MARGIN COMMENTS ON THE BEAM FROM A CYLINDRICAL CHANNEL

Premises and conventions. A tube of radius R and length L joins a gas reservoir (pressure p, temperature T, molecular mass m) to a vacuum. The reservoir gas is in equilibrium. Molecules in the tube do not collide with one another. The wall has temperature T and returns every molecule that strikes it, with a cosine distribution about the local normal and no net loss. Nothing enters from the vacuum side. θ is the angle to the tube axis, and I(θ) is the number of molecules per unit time and solid angle, as seen from a distance large compared with R and L. The ratio L/R is written ℓ.

[1] Beside "the orifice emits a cosine beam"

Problem. Find I(θ) for a thin orifice of radius R in terms of the impingement rate ν per unit area.

Solution. Velocities in the reservoir are isotropic, and the number crossing a plane per unit time is proportional to the normal velocity component, hence to cos θ. The integral of cos θ over the forward hemisphere is

∫ cos θ · 2π sin θ dθ = π,

so the rate per unit area and solid angle is ν cos θ/π. Multiplying by the area πR² gives

I(θ) = I₀ cos θ, I₀ = νR².

For a Maxwell distribution, ν = (p/kT)·√(kT/2πm) = p/√(2πmkT).

[2] Beside "geometry supplies the bracket"

Problem. Which part of the orifice beam crosses the tube without touching the wall?

Solution. A molecule entering at angle θ moves sideways by s = L tan θ before it reaches the exit plane. It stays clear of the wall if its entry point lies in the entrance disc and its shifted point lies in the exit disc. A cylinder is convex, so the straight path between two such points stays inside. The usable entrance area is therefore the overlap of two discs of radius R whose centres are s apart.

The common chord lies at distance s/2 = qR from each centre, with

q = L tan θ/(2R).

It cuts the overlap into two equal circular segments, each of area

∫ from qR to R of 2√(R² − u²) du = R²[arccos q − q√(1 − q²)].

Twice this area, divided by πR², is the open fraction

S(q) = (2/π)[arccos q − q√(1 − q²)], q ≤ 1.

The direct beam is thus

I_dir(θ) = I₀ cos θ · S(q),

and it is zero for q ≥ 1, that is, beyond tan θ = 2R/L.

The plot below shows I_dir(θ)/I₀ for three ratios L/R, together with the cosine beam of the thin orifice; molecules re-emitted by the wall are not included. All curves start from the same axial value, and a longer tube of the same radius confines the direct beam to a narrower cone.

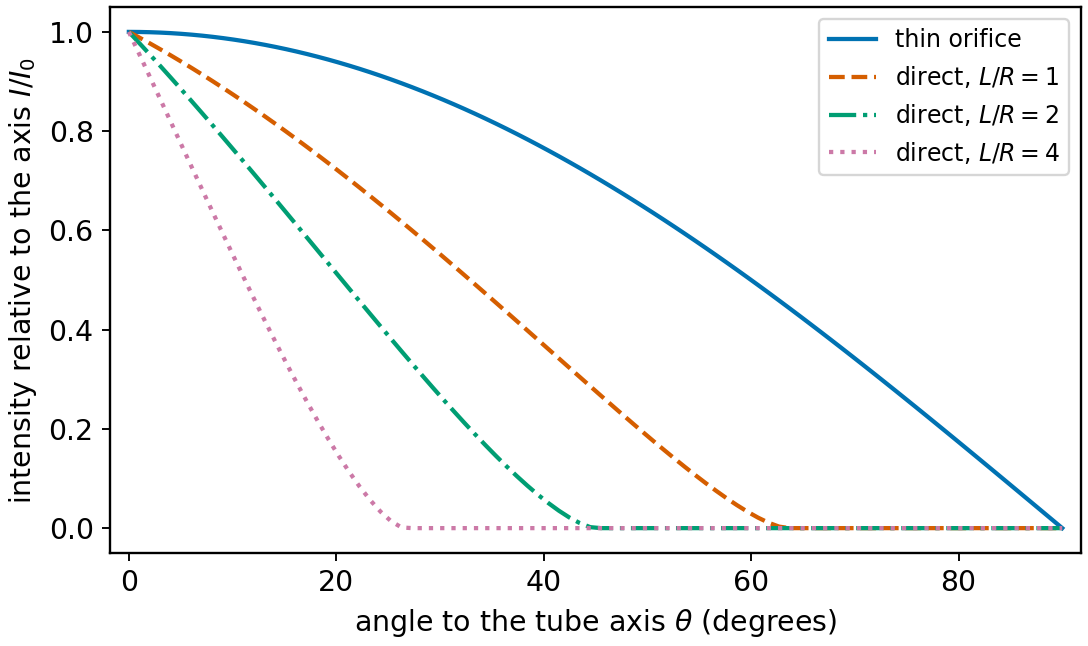

[3] Beside "integrating over angle"

Problem. What fraction F of the entering molecules belongs to the direct beam?

Solution. Division of the integrated beam by the entry rate νπR² gives F = ∫ S d(sin²θ). Integrate by parts. The boundary terms vanish, since sin²θ = 0 on the axis and S = 0 at q = 1. With dS/dq = −(4/π)√(1 − q²), b = ℓ/2 and sin²θ = q²/(q² + b²),

F = (4/π) ∫₀¹ √(1 − q²) · q²/(q² + b²) dq.

Write q²/(q² + b²) = 1 − b²/(q² + b²). The first term integrates to π/4. For the second, q = sin t and then u = tan t give

∫₀¹ √(1 − q²)/(q² + b²) dq = (π/2)[√(1 + b²)/b − 1].

Hence F = 1 + 2b² − 2b√(1 + b²), or

F(ℓ) = [√(1 + ℓ²/4) − ℓ/2]².

[4] Beside "the wall does not matter on the axis"

Problem. Show that molecules re-emitted by the wall add nothing to I(0).

Solution. Let J be the impact rate per unit wall area. If the same gas also stood behind the exit, equilibrium would give J = ν everywhere. Removing that gas takes impacts away and adds none, so J ≤ ν.

A wall element re-emits J cos χ/π per unit area and solid angle, where χ is measured from its inward normal. For a direction at angle θ to the axis, cos χ = sin θ cos φ, where φ is the azimuth between that direction and the normal. Elements with cos φ > 0 contribute. Counting all of them, even those whose molecules strike the wall again, gives the bound

I_wall(θ) ≤ (ν/π) sin θ · RL ∫ cos φ dφ = (2/π) νRL sin θ,

with φ running from −π/2 to π/2. The bound vanishes as θ → 0, so the complete beam, direct plus scattered, has I(0) = I₀.

Check. Near the axis the direct beam falls as I₀(1 − 2ℓθ/π). With J = ν, the wall term rises as 2νRLθ/π = I₀ · 2ℓθ/π. The two linear terms cancel, as the cosine law for a tube in full equilibrium requires.

[5] Beside "peaking factor"

Problem. Compare the tube with a cosine source that emits the same number of molecules per unit time.

Solution. Let W be the probability that an entering molecule finally leaves through the exit, with or without wall collisions. The tube emits

Ṅ = WνπR².

By comment [1], a cosine source of total rate Ṅ has the axial intensity Ṅ/π = WνR². The tube has νR². The peaking factor is

κ = I(0)/(Ṅ/π) = 1/W.

The gain is relative. The axial intensity equals that of the thin orifice, while the emitted rate is smaller by the factor W. The probability in κ is the total W, because scattered molecules count as emitted; the direct fraction F cannot replace it.

[6] Beside "W is found numerically"

Problem. Compute W from the function F of comment [3].

Solution. Measure lengths in units of R. Cut the wall into N rings of width h = ℓ/N, numbered i = 0 … N − 1 from the entrance. Treat the emission from each ring as uniform over its width; this is the one approximation.

Ring to disc. Of the molecules crossing a disc with a cosine distribution, F(d) − F(d + h) land directly on a ring that begins at distance d. In equilibrium the traffic between two surfaces balances. The areas are πR² for the disc and 2πR²h for the ring, so a molecule leaving the ring crosses the disc directly with probability

G(d) = [F(d) − F(d + h)]/(2h).

For h → 0 and d = 0 this tends to −F′(0)/2 = 1/2: at the lip, half of the re-emitted molecules leave at once.

Ring to ring. To land on a ring k places away (k ≥ 1), a molecule must cross the disc at its near edge and miss the disc at its far edge:

K_k = G((k − 1)h) − G(kh).

It lands on its own ring with probability K₀ = 1 − 2G(0).

Balance. Let w_i be the probability that a molecule leaving ring i finally escapes through the exit. Then

w_i = G((N − 1 − i)h) + Σ_j K_|i−j| w_j,
W = F(ℓ) + Σ_i [F(ih) − F((i + 1)h)] w_i.

The first line is a set of N linear equations. The second adds the direct molecules to those whose first impact is on ring i.

[7] Beside "example: a low-pressure NH₃ injector"

Problem. An injector tube with R = 5 mm and L = 20 mm is fed with NH₃ (m = 17.03 amu) from a plenum at p = 0.01 Pa and T = 300 K. Take an assumed hard-sphere diameter of 0.45 nm and the wall model stated in the premises. Find the beam's shape, its axial intensity and its peaking factor.

Solution.

Collisions. At plenum density the hard-sphere mean free path is λ = kT/(√2 πd²p) = 460 mm, which is 23.0 times the tube length. The collision-free premise is applied on this basis.

Shape. The direct beam ends at arctan(2R/L) = 26.6°. Solving cos θ · S(q) = 1/2 gives a half-intensity angle of 11.2° for the direct beam.

Axial intensity. The impingement rate is ν = 3.69 × 10¹⁶ cm⁻² s⁻¹, so I(0) = νR² = 9.22 × 10¹⁵ molecules per second and steradian.

Transmission. Here ℓ = 4.0. The direct fraction is F = 0.0557. The equations of comment [6] with 60 rings give W = 0.357; with 30 rings the result differs by 0.07 %.

Peaking. The tube emits Ṅ = WνπR² = 1.03 × 10¹⁶ molecules per second. A cosine source of that rate would give Ṅ/π = 3.29 × 10¹⁵ per second and steradian on the axis. The peaking factor is therefore

κ = 1/W = 2.80.

Reading the result. Direct molecules make up F/W = 15.6 % of the emission; the rest has touched the wall and adds nothing exactly on the axis. Compared with a thin orifice of the same radius at the same plenum pressure and temperature, the injector gives the same axial intensity with 35.7 % of the gas load. These values belong to the model with diffuse, loss-free walls.